\section*{Positivity and uniqueness of the ground state, and the diamagnetic inequality}

Replacing a wave function by its modulus leaves the probability density, and with it the potential energy, unchanged. The kinetic energy of the modulus at zero vector potential does not exceed that of the original function, whether the latter is taken with or without a magnetic field. We prove this statement and deduce from it that a magnetic field cannot lower the ground energy of spinless particles. We then show that the ground state at zero field is nodeless, non-degenerate and invariant under the geometric symmetries of the problem, and use this result to show that the lowest singlet of a two-electron ion lies below every triplet level, provided that the ground energy is below the ionisation threshold.

\subsection*{Premises and conventions}

Consider $N$ non-relativistic particles of mass $m$ and charge $q$, in SI units, with a Hamiltonian that does not act on spin. Their positions form a point $x=(\mathbf r_1,\dots,\mathbf r_N)$ of $\mathbb R^d$, $d=3N$, and $\nabla$ is the gradient in $\mathbb R^d$. A static magnetic field $\mathbf B=\operatorname{curl}\mathbf A$ is described by a real, smooth vector potential. We put
\begin{equation}
a(x)=\frac{q}{\hbar}\bigl(\mathbf A(\mathbf r_1),\dots,\mathbf A(\mathbf r_N)\bigr),\qquad
D=\nabla-ia,\qquad
H_A=-\frac{\hbar^2}{2m}D^2+V(x).
\end{equation}
No exchange symmetry is imposed on the wave function until we come to electrons. The premises are the following.

\begin{itemize}
\item[(P1)] The configurations fill an open set $\Omega\subseteq\mathbb R^d$, with Dirichlet conditions on its boundary, if it has one. The potential $V$ is a real, locally integrable function, the same with and without the field.
\item[(P2)] Write $V=V_+-V_-$, where $V_\pm=\max(\pm V,0)$. There are constants $0<\theta<1$ and $C>0$ such that
\begin{equation}\label{eq:bound}
\int V_-|\varphi|^2\le\theta\,\frac{\hbar^2}{2m}\int|\nabla\varphi|^2+C\int|\varphi|^2
\end{equation}
for every $\varphi$ in $C_c^\infty(\Omega)$, the smooth functions of compact support in $\Omega$.
\item[(P3)] $V$ is smooth outside a closed set $\Sigma$ of measure zero, and $\Omega'=\Omega\setminus\Sigma$ is connected.
\item[(P4)] At $\mathbf A=0$ a ground state, as defined below, exists.
\end{itemize}

Integrals without limits run over $\Omega$. The energy of a normalised wave function is
\begin{equation}\label{eq:form}
\mathcal E_A[\psi]=\int\Bigl(\frac{\hbar^2}{2m}|D\psi|^2+V|\psi|^2\Bigr).
\end{equation}
The admissible functions form the Hilbert space $Q_A$, the completion of $C_c^\infty(\Omega)$ in the norm whose square is \eqref{eq:form} with $V$ replaced by $V_++C$. This completion expresses the Dirichlet condition, and derivatives of its elements are understood in the weak sense. The operator $H_A$ is the self-adjoint operator associated with \eqref{eq:form}. By the Rayleigh--Ritz principle the bottom of its spectrum is
\begin{equation}\label{eq:inf}
E_0(A)=\inf\Bigl\{\mathcal E_A[\psi]:\ \psi\in Q_A,\ \int|\psi|^2=1\Bigr\}.
\end{equation}
A ground state is a normalised function that attains this infimum. At zero field we write $\mathcal E_0$, $Q_0$ and $E_0(0)$. Inequality \eqref{eq:bound} extends to $Q_0$ by continuity and gives $E_0(0)\ge-C$.

\subsection*{The gradient of the modulus}

Let $\psi\in Q_A$. Because the modulus is not a differentiable function at zero, we first use
\begin{equation}
f_\varepsilon=\sqrt{|\psi|^2+\varepsilon^2}-\varepsilon,\qquad\varepsilon>0,
\end{equation}
which obeys $0\le f_\varepsilon\le|\psi|$ and tends to $|\psi|$ as $\varepsilon\to0$. It is a smooth function of $\operatorname{Re}\psi$ and $\operatorname{Im}\psi$ with bounded derivatives, so the chain rule applies:
\begin{equation}\label{eq:chain}
\nabla f_\varepsilon=\frac{\operatorname{Re}(\psi^*\nabla\psi)}{\sqrt{|\psi|^2+\varepsilon^2}}
=\frac{\operatorname{Re}(\psi^*D\psi)}{\sqrt{|\psi|^2+\varepsilon^2}}.
\end{equation}
The second equality holds because $a$ is real, so that $\psi^*D\psi-\psi^*\nabla\psi=-ia|\psi|^2$ is purely imaginary. Since $|\operatorname{Re}(\psi^*D\psi)|\le|\psi|\,|D\psi|$, we have $|\nabla f_\varepsilon|\le|D\psi|$ for every $\varepsilon$. Dominated convergence now permits the limit $\varepsilon\to0$. It gives $\nabla|\psi|=\operatorname{Re}(\psi^*D\psi)/|\psi|$ where $\psi\ne0$, and $\nabla|\psi|=0$ where $\psi=0$. Hence, almost everywhere,
\begin{equation}\label{eq:point}
\bigl|\nabla|\psi|\bigr|\le|(\nabla-ia)\psi|.
\end{equation}

We also need $|\psi|$ to be admissible at zero field. If $\psi$ lies in $C_c^\infty(\Omega)$, so does $f_\varepsilon$, and the two bounds on $f_\varepsilon$ and $\nabla f_\varepsilon$ show that its $Q_0$ norm is at most the $Q_A$ norm of $\psi$. A general $\psi\in Q_A$ is a limit of such functions $\psi_n$. With $\varepsilon_n\to0$ fast enough, the corresponding functions $f_{\varepsilon_n}$ converge to $|\psi|$ in $L^2$ and stay bounded in $Q_0$. A bounded sequence in a Hilbert space has a weakly convergent subsequence, whose limit must here coincide with the $L^2$ limit. Therefore $|\psi|\in Q_0$. In particular, \eqref{eq:bound} applies to $|\psi|$ and shows that the potential energy in \eqref{eq:form} is finite.

\subsection*{The diamagnetic inequality}

The difference between the two sides of \eqref{eq:point} is fixed by the probability density and the probability current,
\begin{equation}
\rho=|\psi|^2,\qquad j=\frac{\hbar}{m}\operatorname{Im}(\psi^*D\psi).
\end{equation}
Where $\psi\neq0$, we split the vector $\psi^*D\psi$ into its real and imaginary parts, take its squared length and divide by $\rho$:
\begin{equation}
|D\psi|^2=\frac{|\operatorname{Re}(\psi^*D\psi)|^2+|\operatorname{Im}(\psi^*D\psi)|^2}{\rho}
=\bigl|\nabla|\psi|\bigr|^2+\frac{m^2}{\hbar^2}\frac{|j|^2}{\rho}.
\end{equation}
The weak gradient of a function vanishes almost everywhere on the set where the function vanishes, so this set contributes nothing to either kinetic energy. The potential energy depends on $\psi$ through $\rho$ alone. Multiplying by $\hbar^2/2m$, adding $V\rho$ and integrating, we obtain
\begin{equation}\label{eq:split}
\mathcal E_A[\psi]=\mathcal E_0\bigl[|\psi|\bigr]+\frac m2\int_{\rho>0}\frac{|j|^2}{\rho}.
\end{equation}
The last term is the kinetic energy of a flow with mass density $m\rho$ and velocity $j/\rho$, and it is non-negative. Near a point where $\psi$ is smooth and non-zero we can write $\psi=|\psi|e^{i\chi}$ with a smooth real phase, and then
\begin{equation}\label{eq:phase}
j=\frac{\hbar}{m}\,\rho\,(\nabla\chi-a).
\end{equation}

If $\psi$ is normalised, $|\psi|$ is a normalised element of $Q_0$. Equations \eqref{eq:split} and \eqref{eq:inf} therefore give
\begin{equation}\label{eq:two}
\mathcal E_A[\psi]\ge\mathcal E_0\bigl[|\psi|\bigr]\ge E_0(0).
\end{equation}
Taking the infimum over $\psi$ yields the \emph{diamagnetic inequality}
\begin{equation}\label{eq:dia}
E_0(A)\ge E_0(0).
\end{equation}
It holds under (P1) and (P2), for a field of any strength and shape, whether or not either infimum is attained.

\subsection*{The ground state has no nodes}

A ground state $\psi$, with or without a field, solves the Schr\"odinger equation. Indeed, for $\varphi\in C_c^\infty(\Omega)$ and real $t$, the quantity $\mathcal E_A[\psi+t\varphi]-E_0(A)\int|\psi+t\varphi|^2$ is non-negative and vanishes at $t=0$. Its derivative there must vanish. Applying this to $\varphi$ and to $i\varphi$ gives
\begin{equation}
\int\Bigl(\frac{\hbar^2}{2m}(D\varphi)^*\!\cdot D\psi+\bigl(V-E_0(A)\bigr)\varphi^*\psi\Bigr)=0,
\end{equation}
the weak form of $H_A\psi=E_0(A)\psi$. By the elliptic regularity theorem, a weak solution is smooth wherever the coefficients are smooth. Under (P3), $\psi$ is thus smooth on $\Omega'$ and solves the equation there pointwise.

Now set $\mathbf A=0$ and let $\psi$ be a ground state, which exists by (P4). The two ends of \eqref{eq:two} are equal, so $f=|\psi|$ is a ground state too. It is therefore smooth on $\Omega'$, where it obeys
\begin{equation}\label{eq:f}
\nabla^2f=wf,\qquad w=\frac{2m}{\hbar^2}\bigl(V-E_0(0)\bigr),\qquad f\ge0.
\end{equation}

Suppose that $f(x_0)=0$ at some $x_0\in\Omega'$. Choose a closed ball of radius $R$ about $x_0$ inside $\Omega'$. The continuous function $w$ has an upper bound $\kappa^2>0$ on it, and we may shrink the ball until $\kappa^2R^2<2d$. Because $f\ge0$, equation \eqref{eq:f} gives $\nabla^2f\le\kappa^2f$ throughout the ball. Let $M(r)$ be the average of $f$ over the sphere of radius $r$ about $x_0$, and let $M_*$ be the maximum of $M$ on $[0,R]$. Gauss's theorem, divided by the area of the unit sphere, gives
\begin{equation}
r^{d-1}M'(r)=\int_0^r y^{d-1}\langle\nabla^2f\rangle_y\,dy
\le\kappa^2\int_0^r y^{d-1}M(y)\,dy\le\kappa^2M_*\frac{r^d}{d},
\end{equation}
where $\langle\cdot\rangle_y$ is the average over the sphere of radius $y$. We divide by $r^{d-1}$ and integrate from the centre, where $M(0)=f(x_0)=0$. The result is $M(r)\le\kappa^2M_*r^2/(2d)$, and so
\begin{equation}
M_*\le\frac{\kappa^2R^2}{2d}\,M_*.
\end{equation}
The factor on the right is less than one and $M_*\ge0$, which forces $M_*=0$. A continuous non-negative function with zero average on every sphere vanishes, so $f=0$ in the whole ball.

The zeros of $f$ thus form an open subset of $\Omega'$. By continuity they also form a closed subset of $\Omega'$. As $\Omega'$ is connected, this subset is either empty or all of $\Omega'$. The second case contradicts the normalisation, since $\Sigma$ has measure zero. Hence
\begin{equation}\label{eq:pos}
|\psi(x)|>0\qquad\text{for all }x\in\Omega'.
\end{equation}

\subsection*{Uniqueness and symmetry}

Equality in \eqref{eq:two} also requires the last term of \eqref{eq:split} to vanish. Since $\psi$ is smooth and non-zero on $\Omega'$, this means $j=0$ there, and \eqref{eq:phase} with $a=0$ gives $\nabla\chi=0$. The phase factor $\psi/|\psi|$ is locally constant, and therefore constant on the connected set $\Omega'$. Every ground state is consequently a constant phase factor times a function that is positive on $\Omega'$.

The overlap of two ground states $\psi_1$ and $\psi_2$ then satisfies
\begin{equation}
\Bigl|\int\psi_1^*\psi_2\Bigr|=\int|\psi_1|\,|\psi_2|>0.
\end{equation}
An eigenspace of dimension two or more would contain two orthogonal normalised states, which this inequality excludes. The level $E_0(0)$ is therefore \emph{non-degenerate}. We denote its positive normalised eigenfunction by $\psi_0$. A real eigenfunction of higher energy is orthogonal to $\psi_0$, so it takes both signs and has a node in $\Omega'$.

Let $G$ be an orthogonal transformation of $\mathbb R^d$ that maps $\Omega$ onto itself and satisfies $V(Gx)=V(x)$. The function $\psi_0(G^{-1}x)$ has the same norm, kinetic energy and potential energy as $\psi_0$, so it is a ground state. By non-degeneracy it equals $\lambda\psi_0(x)$ with $|\lambda|=1$. Both functions are positive almost everywhere, so $\lambda=1$:
\begin{equation}\label{eq:sym}
\psi_0(G^{-1}x)=\psi_0(x).
\end{equation}
The ground state belongs to the trivial representation of the group of all such transformations. If this group contains the inversion, $\psi_0$ has even parity. If it contains the simultaneous rotations of all positions, their generator, the total orbital angular momentum, annihilates $\psi_0$; for one particle in a central potential this is the statement $l=0$. If it contains the permutations of the particles, $\psi_0$ is symmetric under exchange.

\subsection*{When the diamagnetic inequality is strict}

Assume (P1)--(P3), and suppose that a ground state $\psi$ exists in the field and that $E_0(A)=E_0(0)$. Both inequalities in \eqref{eq:two} are then equalities. The second makes $|\psi|$ a ground state at zero field, positive on $\Omega'$ by \eqref{eq:pos}. The first gives $j=0$, so that $a=\nabla\chi$ locally by \eqref{eq:phase}. Mixed derivatives of $\chi$ commute and $e^{i\chi}$ is single-valued, whence
\begin{equation}
\partial_ka_l-\partial_la_k=0\quad\text{on }\Omega',\qquad
\oint a\cdot dx\in2\pi\mathbb Z
\end{equation}
for every closed path in $\Omega'$. For one particle these conditions say that $\mathbf B=0$ on $\Omega'$ and that every circulation of $\mathbf A$ is an integer multiple of $2\pi\hbar/q$. If either condition is violated and a ground state exists in the field, then $E_0(A)>E_0(0)$.

\subsection*{Two electrons: a ground state below the ionisation threshold is a singlet}

We model a two-electron ion by a fixed point nucleus of charge number $Z>0$ and Coulomb forces. In atomic units, with lengths in Bohr radii and energies in hartree ($E_{\mathrm h}$), the Hamiltonian at zero field is
\begin{equation}\label{eq:H}
H=h_1+h_2+\frac1{|\mathbf r_1-\mathbf r_2|},\qquad h_i=-\frac12\nabla_i^2-\frac Z{r_i},
\end{equation}
on $\Omega=\mathbb R^6$. The Pauli principle pairs the antisymmetric singlet spin function with a symmetric spatial function, and the symmetric triplet spin functions with an antisymmetric one. Let $E_S$ and $E_T$ be the infima of the energy over symmetric and antisymmetric spatial functions, respectively.

Premise (P1) holds because $1/r$ is locally integrable in three dimensions. The ground energy of a hydrogenic atom with mass $1/\theta$ gives the operator inequality $-\frac\theta2\nabla_i^2-Z/r_i\ge-Z^2/(2\theta)$. Since $V_-\le Z/r_1+Z/r_2$, adding this for the two electrons proves (P2) with $C=Z^2/\theta$. The singular set $\Sigma$ consists of the subspaces $\mathbf r_1=0$, $\mathbf r_2=0$ and $\mathbf r_1=\mathbf r_2$. Each has codimension three, and removing finitely many subspaces of codimension at least two leaves $\mathbb R^6$ connected, so (P3) holds.

For (P4) we use the Hunziker--van Winter--Zhislin theorem. For the Coulomb Hamiltonian \eqref{eq:H} it states that the essential spectrum begins at $-Z^2/2$, the ground energy of the one-electron ion. Any spectrum below this threshold consists of isolated eigenvalues of finite multiplicity. One trial function with energy below $-Z^2/2$ therefore establishes (P4) and shows that $E_0(0)$ is isolated.

In that case \eqref{eq:sym} makes $\psi_0$ exchange-symmetric, rotationally invariant and even: it is the spatial part of a ${}^1S$ state of even parity. Every antisymmetric function is orthogonal to $\psi_0$. Because $E_0(0)$ is isolated and non-degenerate, the spectrum on the orthogonal complement of $\psi_0$ begins strictly above it. Thus
\begin{equation}\label{eq:order}
E_S=E_0(0)<E_T\qquad\text{whenever }E_0(0)<-Z^2/2.
\end{equation}

In a uniform magnetic field the spin Zeeman term is proportional to the component of the total spin along the field, and it vanishes on the singlet. Restricting the infimum \eqref{eq:inf} to symmetric functions cannot lower it, so \eqref{eq:dia} and \eqref{eq:order} give $E_S(A)\ge E_0(A)\ge E_0(0)=E_S$. The field cannot lower the singlet ground energy.

\subsection*{Numerical illustration: H$^-$ and Li$^+$}

To verify the condition in \eqref{eq:order} for $Z=1$ and $Z=3$, take the normalised orbitals $u_\alpha=(\alpha^3/\pi)^{1/2}e^{-\alpha r}$ and the trial functions
\begin{equation}
\Phi_\pm=u_\alpha(r_1)u_\beta(r_2)\pm u_\beta(r_1)u_\alpha(r_2),
\end{equation}
with $\alpha,\beta>0$, and $\alpha\ne\beta$ for the lower sign. The formula $\int_0^\infty r^ne^{-kr}dr=n!/k^{n+1}$ gives the overlap and the one-electron matrix element,
\begin{equation}
s=\langle u_\alpha|u_\beta\rangle=\frac{8(\alpha\beta)^{3/2}}{(\alpha+\beta)^3},\qquad
\langle u_\alpha|h|u_\beta\rangle=\frac s2\bigl[\alpha\beta-Z(\alpha+\beta)\bigr].
\end{equation}
By Gauss's law the density $u_\beta^2$ produces the potential $[1-(1+\beta r)e^{-2\beta r}]/r$. Its average over $u_\alpha^2$ is the direct integral
\begin{equation}
J=4\alpha^3\int_0^\infty re^{-2\alpha r}\bigl[1-(1+\beta r)e^{-2\beta r}\bigr]dr
=\frac{\alpha\beta(\alpha^2+3\alpha\beta+\beta^2)}{(\alpha+\beta)^3},
\end{equation}
which reduces to $5\alpha/8$ for equal exponents. The exchange density is $u_\alpha u_\beta=s\,u_\gamma^2$ with $\gamma=(\alpha+\beta)/2$, so the exchange integral is $K=5s^2\gamma/8=5s^2(\alpha+\beta)/16$. The squared norm of $\Phi_\pm$ is $2(1\pm s^2)$. Collecting the terms, we find the energies
\begin{equation}\label{eq:trial}
E_\pm=\frac{\frac12(\alpha^2+\beta^2)-Z(\alpha+\beta)+J\pm s^2\bigl[\alpha\beta-Z(\alpha+\beta)+\frac5{16}(\alpha+\beta)\bigr]}{1\pm s^2}.
\end{equation}
For any exponents, $E_S\le E_+$ and $E_T\le E_-$. Setting $\alpha=Z$ and letting $\beta\to0$ sends $s$ and $J$ to zero, which gives $E_T\le-Z^2/2$.

A lower bound on $E_T$ follows by dropping the positive repulsion from \eqref{eq:H}. The lowest antisymmetric eigenfunction of $h_1+h_2$ has one electron in the hydrogenic shell $n=1$ and the other in $n=2$, so
\begin{equation}\label{eq:low}
E_T\ge-\frac{Z^2}2-\frac{Z^2}8=-\frac{5Z^2}8.
\end{equation}
The table evaluates \eqref{eq:trial} and \eqref{eq:low} for the model \eqref{eq:H}. The exponents are assumed trial parameters, and the energies are rounded values in hartree.

\begin{center}
\begin{tabular}{lcc}
\hline
 & H$^-$ ($Z=1$) & Li$^+$ ($Z=3$)\\
\hline
Threshold $-Z^2/2$ & $-0.5000$ & $-4.5000$\\
Singlet exponents $\alpha,\ \beta$ & $1.04,\ 0.28$ & $3.29,\ 2.08$\\
Upper bound on $E_S$ & $-0.5133$ & $-7.2487$\\
Triplet exponents $\alpha,\ \beta$ & $\alpha=Z,\ \beta\to0$ & $2.93,\ 0.60$\\
Upper bound on $E_T$ & $-0.5000$ & $-5.0717$\\
Lower bound on $E_T$ & $-0.6250$ & $-5.6250$\\
\hline
\end{tabular}
\end{center}

Both singlet bounds lie below their thresholds, by $0.362$ eV for H$^-$ and by $74.8$ eV for Li$^+$. Premise (P4) and the ordering \eqref{eq:order} therefore hold for both ions.

For Li$^+$ the upper bound on $E_T$ is also below the threshold, so the lowest triplet is a bound state. The lower bound on $E_T$ exceeds the upper bound on $E_S$, which confirms the ordering independently and gives
\begin{equation}
E_T-E_S\ge 1.62\,E_{\mathrm h}=44.2\ \text{eV}.
\end{equation}
For H$^-$ the upper bound on $E_S$ lies between the two bounds on $E_T$, so the tabulated bounds by themselves leave the order open. Equation \eqref{eq:order} decides it: the ground state of H$^-$ in this model is a non-degenerate ${}^1S$ state whose spatial wave function is positive on $\Omega'$, and the entire triplet spectrum lies strictly above it.

The upper bound on $E_S$ drops below the lower bound on $E_T$ at $Z\approx1.4$, and only beyond this charge do the bounds by themselves fix the order. The figure shows \eqref{eq:trial} and \eqref{eq:low}, divided by $Z^2$, with $Z$ treated as continuous and the exponents interpolated linearly between their tabulated values for H$^-$ and Li$^+$. The singlet bound stays below the threshold over the whole range, so \eqref{eq:order} gives $E_S<E_T$ on both sides of the crossing.

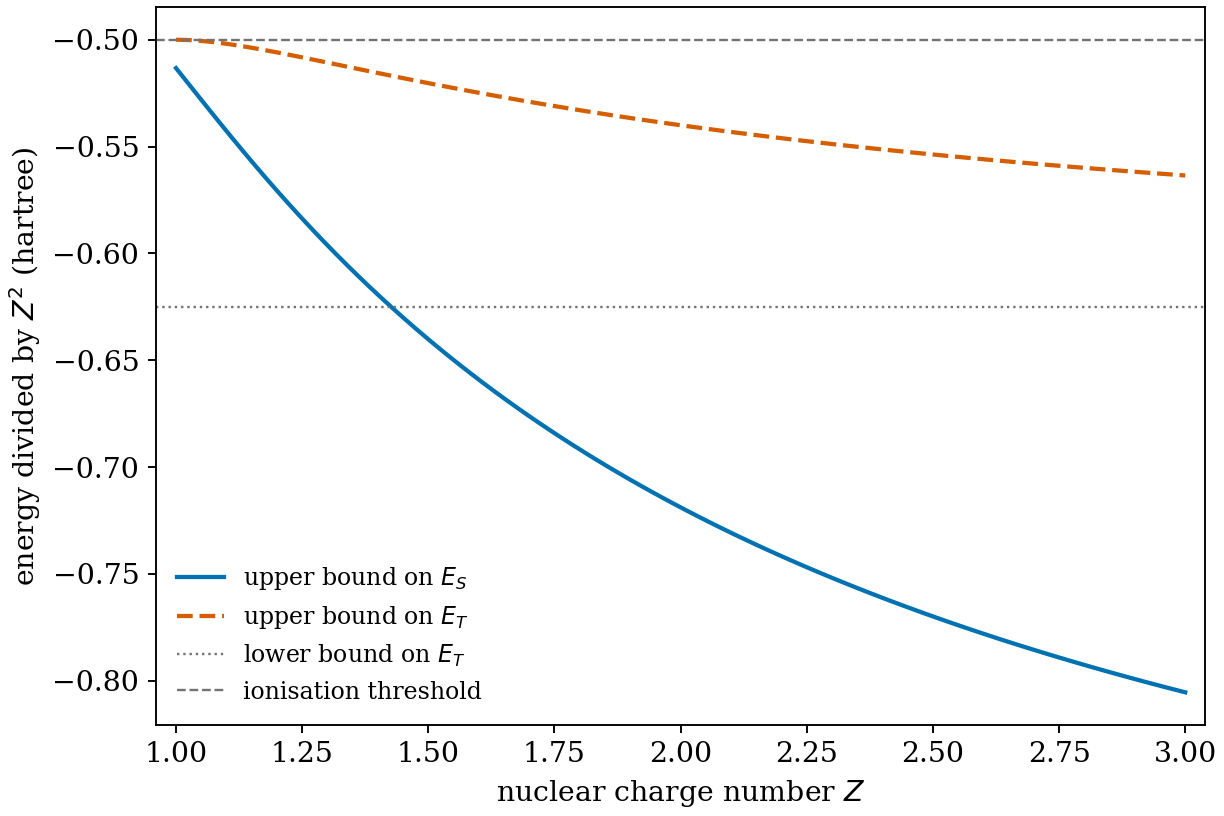

